# Electrons on a ring: shell filling, first transition and ring current

## Model and result

$N$ electrons move freely along a circle of perimeter $L$ and radius $R=L/(2\pi)$. The circle carries $N$ equally spaced sites, one electron per site, and neighbours are a distance $d$ apart along the arc, so $L=Nd$. The electrons do not interact, and each orbital holds two electrons of opposite spin.

The electron has mass $m_e$ and charge $-e$, with $e>0$. A uniform magnetic field $B$ points along the ring axis $z$. The angle $\varphi$, the current $I$ and the angular momentum are counted positive in the right-handed sense about $z$. The energy gap below refers to $B=0$.

Three statements will be derived, with $n=0,1,2,\dots$

1. The shells are closed at $N=4n+2$.
2. The gap between the highest filled and the lowest empty orbital is
$$\Delta E=\frac{(2n+1)h^2}{2m_eL^2}=\frac{h^2}{4m_eNd^2}.$$
3. A closed shell in the field has the magnetic moment and ring current
$$\mu=-\frac{Ne^2R^2B}{4m_e},\qquad I=\frac{\mu}{\pi R^2}=-\frac{Ne^2B}{4\pi m_e}.$$

## Derivation 1: solve the wave equation and differentiate the energy

**Orbitals in the field.** On the circle the vector potential has the tangential component $A_\varphi=BR/2$. For charge $-e$ the kinetic momentum is $p+eA$, so the Hamiltonian of one electron is

$$H=\frac{\hbar^2}{2m_eR^2}\left(-i\frac{\partial}{\partial\varphi}+f\right)^2,\qquad f=\frac{eBR^2}{2\hbar}.$$

The number $f$ is the flux $\pi R^2B$ divided by $h/e$. The functions $\psi_l=e^{il\varphi}/\sqrt{2\pi}$ satisfy $H\psi_l=E_l\psi_l$ with

$$E_l=\frac{\hbar^2}{2m_eR^2}(l+f)^2.$$

The wave function must return to its value after one turn, which makes $l$ an integer. These functions form a complete Fourier basis on the circle, so the list of levels is complete.

**Filling the shells.** At $B=0$ the energy depends on $l^2$. The level $l=0$ is single and takes two electrons. Each level $|l|\ge1$ consists of the pair $\pm l$ and takes four. Filling all levels up to $|l|=n$ uses

$$N=2+4n$$

electrons. Any other positive number of electrons leaves the highest occupied level partly filled.

**First transition.** The highest filled level has $|l|=n$ and the lowest empty one has $|l|=n+1$. With $\hbar/R=h/L$,

$$\Delta E=\frac{h^2}{2m_eL^2}\left[(n+1)^2-n^2\right]=\frac{(2n+1)h^2}{2m_eL^2}.$$

Now $2n+1=N/2$ and $L=Nd$ turn this into $h^2/(4m_eNd^2)$.

An oscillating uniform electric field in the ring plane, say along $x$, couples to the electron through $x=R\cos\varphi$. The matrix element from $l=n$ to $l=n+1$ is

$$\frac{R}{2\pi}\int_0^{2\pi}e^{-i\varphi}\cos\varphi\,d\varphi=\frac R2.$$

It is not zero, so such a field drives the transition across the gap.

**Moment of the closed shell.** Keep the orbitals $l=-n,\dots,n$ doubly occupied while the field is on. The spin energies of each pair cancel. The total energy is

$$E(B)=\frac{\hbar^2}{2m_eR^2}\sum_{l=-n}^{n}2(l+f)^2
=\frac{\hbar^2}{2m_eR^2}\left[\frac{2n(n+1)(2n+1)}{3}+Nf^2\right].$$

The terms linear in $f$ have dropped out, because $l$ and $-l$ are both occupied. Inserting $f$ gives the field-dependent part $Ne^2R^2B^2/(8m_e)$. The moment along the field is

$$\mu=-\frac{dE}{dB}=-\frac{Ne^2R^2B}{4m_e}.$$

A current $I$ around the area $\pi R^2$ has the moment $I\pi R^2$, and division by the area gives the ring current.

The plot below shows the levels $E_l$ against the flux $f$ at fixed $R$, with the occupation of the closed shell $n=1$, that is, six electrons. The field splits each pair $\pm l$, one level rising and the other falling, so that the terms linear in $f$ cancel in the sum over the filled orbitals. These orbitals remain the three lowest until $l=1$ meets the empty $l=-2$ at $f=1/2$; beyond this crossing the fixed occupation is no longer the one of lowest energy.

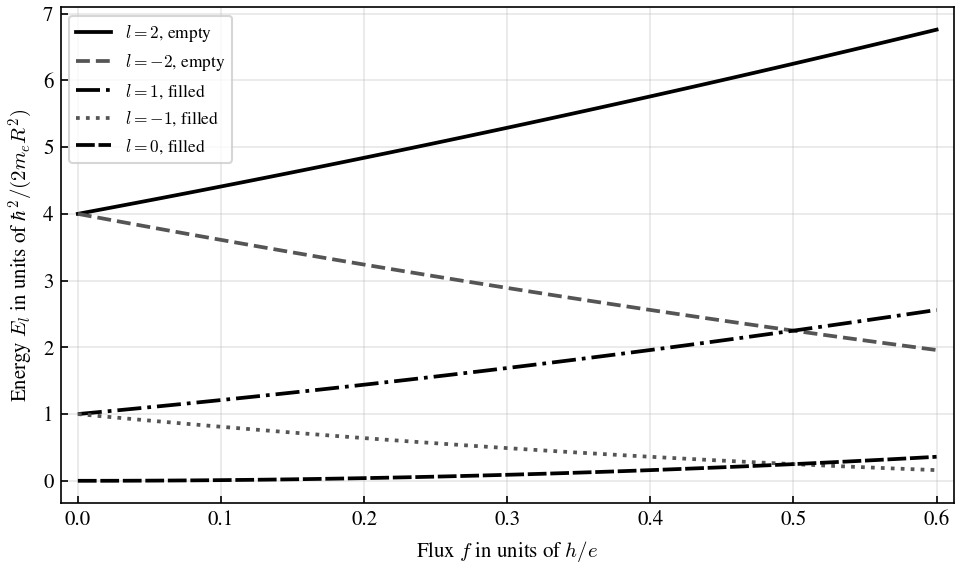

## Derivation 2: count windings and apply Faraday's law

This route obtains the levels from a diffusion problem and the moment from a torque. It solves no eigenvalue equation and differentiates no energy.

**A trace from diffusion.** Let $x$ be the arc length and $D=\hbar^2/(2m_e)$. At $B=0$ the Hamiltonian is $H=-D\,\partial^2/\partial x^2$, so the operator $e^{-\tau H}$ with $\tau>0$ propagates the diffusion equation

$$\frac{\partial G}{\partial\tau}=D\frac{\partial^2G}{\partial x^2}.$$

Here $\tau$ has the dimension of an inverse energy. On an infinite line, a unit source at the origin spreads as

$$G(x,\tau)=\frac{e^{-x^2/(4D\tau)}}{\sqrt{4\pi D\tau}}.$$

On the ring the points $x$ and $x+wL$ coincide for every integer $w$. The ring solution is therefore the sum of $G(x+wL,\tau)$ over all windings $w$. Its value at the source, integrated over all source positions, is the trace

$$Z(\tau)=L\sum_{w=-\infty}^{\infty}G(wL,\tau).$$

**Reading off the levels.** The winding sum is periodic in $x$ with period $L$. Its Fourier coefficient of order $l$ joins all the pieces of the line into one integral:

$$\frac1L\int_{-\infty}^{\infty}G(x,\tau)\,e^{-2\pi ilx/L}\,dx=\frac1L\,e^{-D\tau(2\pi l/L)^2}.$$

Summing the Fourier series at $x=0$ gives

$$Z(\tau)=\sum_{l=-\infty}^{\infty}e^{-\tau h^2l^2/(2m_eL^2)}.$$

The same trace equals $\sum_j e^{-\tau E_j}$ over all orbitals $j$. The two sums agree for every $\tau>0$. At large $\tau$ the lowest level dominates; once it is identified and subtracted, the next one dominates, and so on. The exponents are thus the levels and the multiplicities are their degeneracies: energy zero occurs once, and each energy $h^2k^2/(2m_eL^2)$ with $k=1,2,\dots$ occurs twice.

With two spins per orbital the capacities are $2,4,4,\dots$, which closes shells at $N=4n+2$. The step from $k=n$ to $k=n+1$ costs $(2n+1)h^2/(2m_eL^2)$, and $L=Nd=(4n+2)d$ gives $h^2/(4m_eNd^2)$.

**No current before the field is on.** Let $\Lambda$ be the kinetic angular momentum of one electron, that is, $m_eR$ times its tangential velocity. At $B=0$ it is $-i\hbar\,\partial/\partial\varphi$. The Hamiltonian is real, so the projector $P$ onto completely filled levels is real too. Then $\mathrm{Tr}(P\Lambda)$ is imaginary. It is also real, because $P$ and $\Lambda$ are Hermitian. Hence it vanishes, and the closed shell starts with zero total angular momentum.

**Switching on the field.** Let the field grow from zero to $B$, symmetrically about the ring axis. Faraday's law for the circle reads

$$2\pi R\,\mathcal E_\varphi=-\pi R^2\frac{dB}{dt},\qquad\text{so}\qquad \mathcal E_\varphi=-\frac R2\frac{dB}{dt}.$$

The torque on one electron is $R(-e)\mathcal E_\varphi$. It is the same at every point of the circle, and the free ring exerts no other torque about the axis. Therefore

$$\frac{d\langle\Lambda\rangle}{dt}=\frac{eR^2}{2}\frac{dB}{dt}.$$

Integration gives each electron the additional angular momentum $eR^2B/2$, whatever the time profile of the ramp. The total is $NeR^2B/2$.

**From angular momentum to moment.** An electron of tangential velocity $v$ carries the current $-ev/(2\pi R)$ around the area $\pi R^2$. Its moment is $-evR/2=-e\Lambda/(2m_e)$. For the closed shell,

$$\mu=-\frac{e}{2m_e}\,\frac{NeR^2B}{2}=-\frac{Ne^2R^2B}{4m_e}.$$

The spin moments cancel in pairs. Division by $\pi R^2$ again gives $I=-Ne^2B/(4\pi m_e)$.

## Worked example: a benzene-type model ring

Take six sites and six electrons, with an assumed spacing $d=$ 139 pm. Six equals $4n+2$ for $n=1$, so the shell is closed. The steps are:

1. The radius is $R=6d/(2\pi)=$ 133 pm.
2. The gap is $\Delta E=h^2/(24m_ed^2)=$ 6.49 eV.
3. A photon of this energy has the vacuum wavelength $\lambda=hc/\Delta E=$ 191 nm.
4. In a field of 10 T the moment is $\mu=$ −8.03 × 10⁻⁴ $\mu_B$, where $\mu_B=e\hbar/(2m_e)$.
5. The ring current has the magnitude $|I|=$ 135 nA.

The negative moment means that the current circulates against the positive sense and opposes the applied field inside the ring. These values belong to the model with the assumed spacing.

The formulas also give the scaling between closed-shell rings of equal $d$: the gap falls as $1/N$, while the current at fixed $B$ grows as $N$. Because $R=Nd/(2\pi)$, the moment at fixed $B$ grows as $N^3$.

## What each route assumes

**Both routes** assume independent electrons of mass $m_e$ on a circle with constant potential, two opposite spins per orbital, and one electron per site. In both, $B$ is the prescribed field, without the field of the ring current itself.

**Derivation 1** assumes single-valued wave functions and a static uniform field. For the moment it also assumes that the orbitals filled at $B=0$ stay filled, and it uses $\mu=-dE/dB$ at this fixed occupation.

**Derivation 2** assumes that points one perimeter apart are identical, which plays the part of single-valuedness, and that the trace determines the levels. For the moment it assumes a closed shell at the start, a field that grows symmetrically about the axis, and no torque other than that of the induced electric field.